# Office hours: how close may two phase-change cells stand?

**Lecturer:** Take a model array of C-doped $\mathrm{Ge_2Sb_2Te_5}$ cells. One cell is programmed repeatedly, and its neighbour must stay glassy. These are the premises:

- The programmed cell has a spherical hot spot of radius $a$, with its surface at $T_p$ during a pulse. Outside it the thermal conductivity is uniform, there is no heat source, and the temperature tends to $T_0$ far away. Steady conduction then gives, at distance $r\ge a$ from the centre,
$$T(r)=T_0+(T_p-T_0)\frac{a}{r}.$$
- The neighbour's glass is a small region at $r=p$, where $p$ is the centre-to-centre pitch.
- Pulses are rectangular with width $t$. The steady profile holds throughout each pulse, and progress towards crystallisation between pulses is counted as zero.
- At constant absolute temperature $T$ the glass crystallises in the time
$$\tau(T)=t_0\,e^{E/(k_BT)}.$$

The conditions are $T_0=$ 300 K, $t=$ 100 ns and $N=$ 10⁶ allowed disturbs. The assumed parameters are $T_p=$ 900 K, $a=$ 20 nm, $E=$ 2.5 eV and $t_0=$ 10⁻²⁴ s. The resulting pitches therefore belong to the model.

## Wrong attempt: one pulse against the crystallisation time

**Student:** The neighbour is hot for a time $t$, so I require
$$t\le\tau(T).$$
Taking the logarithm gives $T\le T_1$, with
$$T_1=\frac{E}{k_B\ln(t/t_0)}.$$
That is 741 K. Putting $T(p)\le T_1$ into the profile gives
$$p\ge p_1=a\,\frac{T_p-T_0}{T_1-T_0},$$
so the minimum pitch is 27.2 nm.

## The symptom

**Lecturer:** Where is $N$ in your answer?

**Student:** It isn't there. Every pulse is the same, so if the glass survives one, it survives them all.

**Lecturer:** Test that at your own pitch. The neighbour reaches $T_1$, where its crystallisation time is 100 ns. That equals the pulse width. The first pulse uses up the whole crystallisation time, and the second exceeds it. Your pitch allows one disturb, whereas the array must allow 10⁶.

## The faulty line

**Student:** But the neighbour cools to $T_0$ after each pulse. Doesn't the clock start again?

**Lecturer:** That would need a process that undoes the progress, and the model has none. Let $X$ be the fraction of the crystallisation time already used. We take progress to be additive:
$$\frac{dX}{ds}=\frac{1}{\tau(T)}\quad\text{during a pulse},\qquad \frac{dX}{ds}=0\quad\text{between pulses},$$
where $s$ is time. Cooling stops $X$ from growing, but it does not lower it. The faulty line is therefore $t\le\tau(T)$: it compares one pulse width with a time that must cover all the pulses.

## The mended derivation

**Student:** Then I start from $X=0$ and add up the pulses. Each contributes $t/\tau(T)$, so after $N$ of them
$$X=\frac{Nt}{\tau(T)}.$$

**Lecturer:** Yes. By convention the glass survives as long as $X\le1$. What follows?

**Student:** The condition is $Nt\le t_0e^{E/(k_BT)}$, or
$$\ln\frac{Nt}{t_0}\le\frac{E}{k_BT}.$$
For $Nt>t_0$ the logarithm is positive, and I can solve for the temperature:
$$T\le T_d=\frac{E}{k_B\ln(Nt/t_0)}.$$

**Lecturer:** Now insert the profile.

**Student:** I need $(T_p-T_0)\,a/p\le T_d-T_0$. With $T_d>T_0$ the right side is positive, so
$$\boxed{\,p\ge p_{\min}=a\,\frac{T_p-T_0}{T_d-T_0}\,}$$
And why do we also need $T_d<T_p$?

**Lecturer:** It makes $p_{\min}>a$, so the limiting point lies outside the hot spot, where the profile applies. Here $T_d$ is 548 K, which lies between $T_0$ and $T_p$.

## The size of the error

**Student:** So the minimum pitch is 48.4 nm instead of 27.2 nm. I multiplied the hot time by 10⁶, and the pitch has not even doubled. That looks suspicious.

**Lecturer:** The pulse count enters through a logarithm. Subtract the reciprocals of your two temperature limits:
$$\frac1{T_d}-\frac1{T_1}=\frac{k_B}{E}\ln N.$$
The limit falls by 193 K, and the pitch grows by the factor
$$\frac{p_{\min}}{p_1}=\frac{T_1-T_0}{T_d-T_0},$$
which is 1.78.

The minimum pitch $p_{\min}$ is plotted against the number of allowed disturbs $N$, with $t=$ 100 ns, $T_0=$ 300 K, $T_p=$ 900 K, $a=$ 20 nm, $E=$ 2.5 eV and $t_0=$ 10⁻²⁴ s held fixed. The curve meets your constant $p_1$ only at $N=1$ and climbs slowly along the logarithmic axis, reaching 48.4 nm at the required number of disturbs.

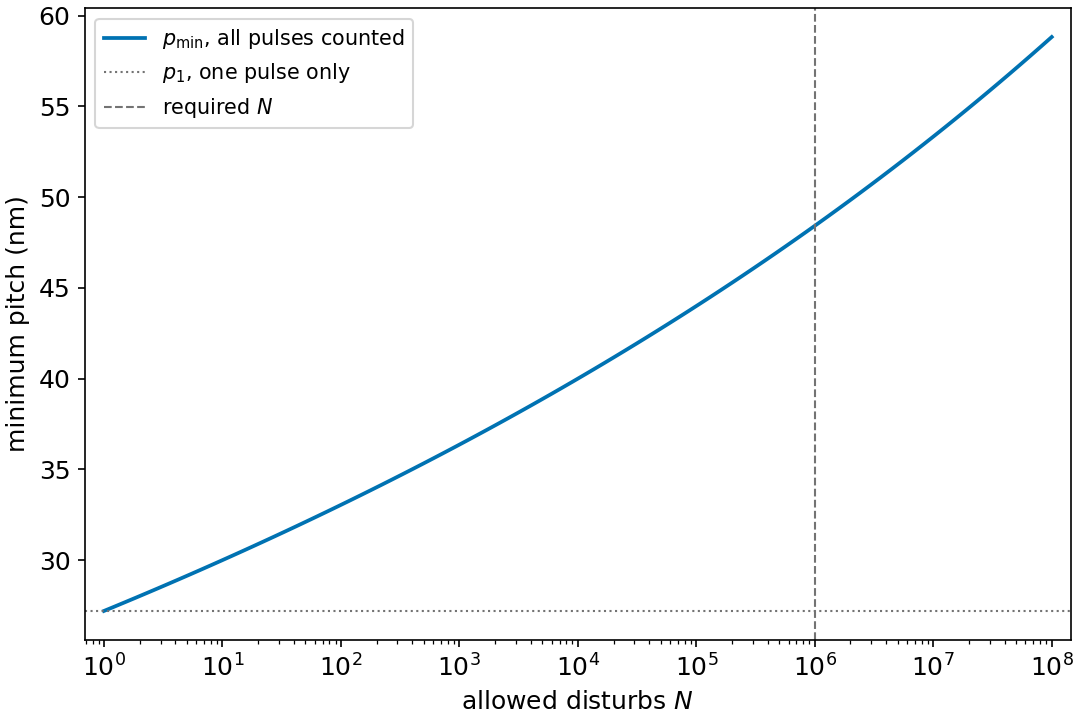

**Student:** Then my pitch was too small by 21.2 nm, or 43.8 % of the correct minimum.

**Lecturer:** In a square array with one cell per area $p^2$, you would have overstated the permitted cell density by a factor of 3.17. And at your pitch the accumulated hot time after all the allowed disturbs is $N$ times the crystallisation time. At $p_{\min}$ the two times are equal.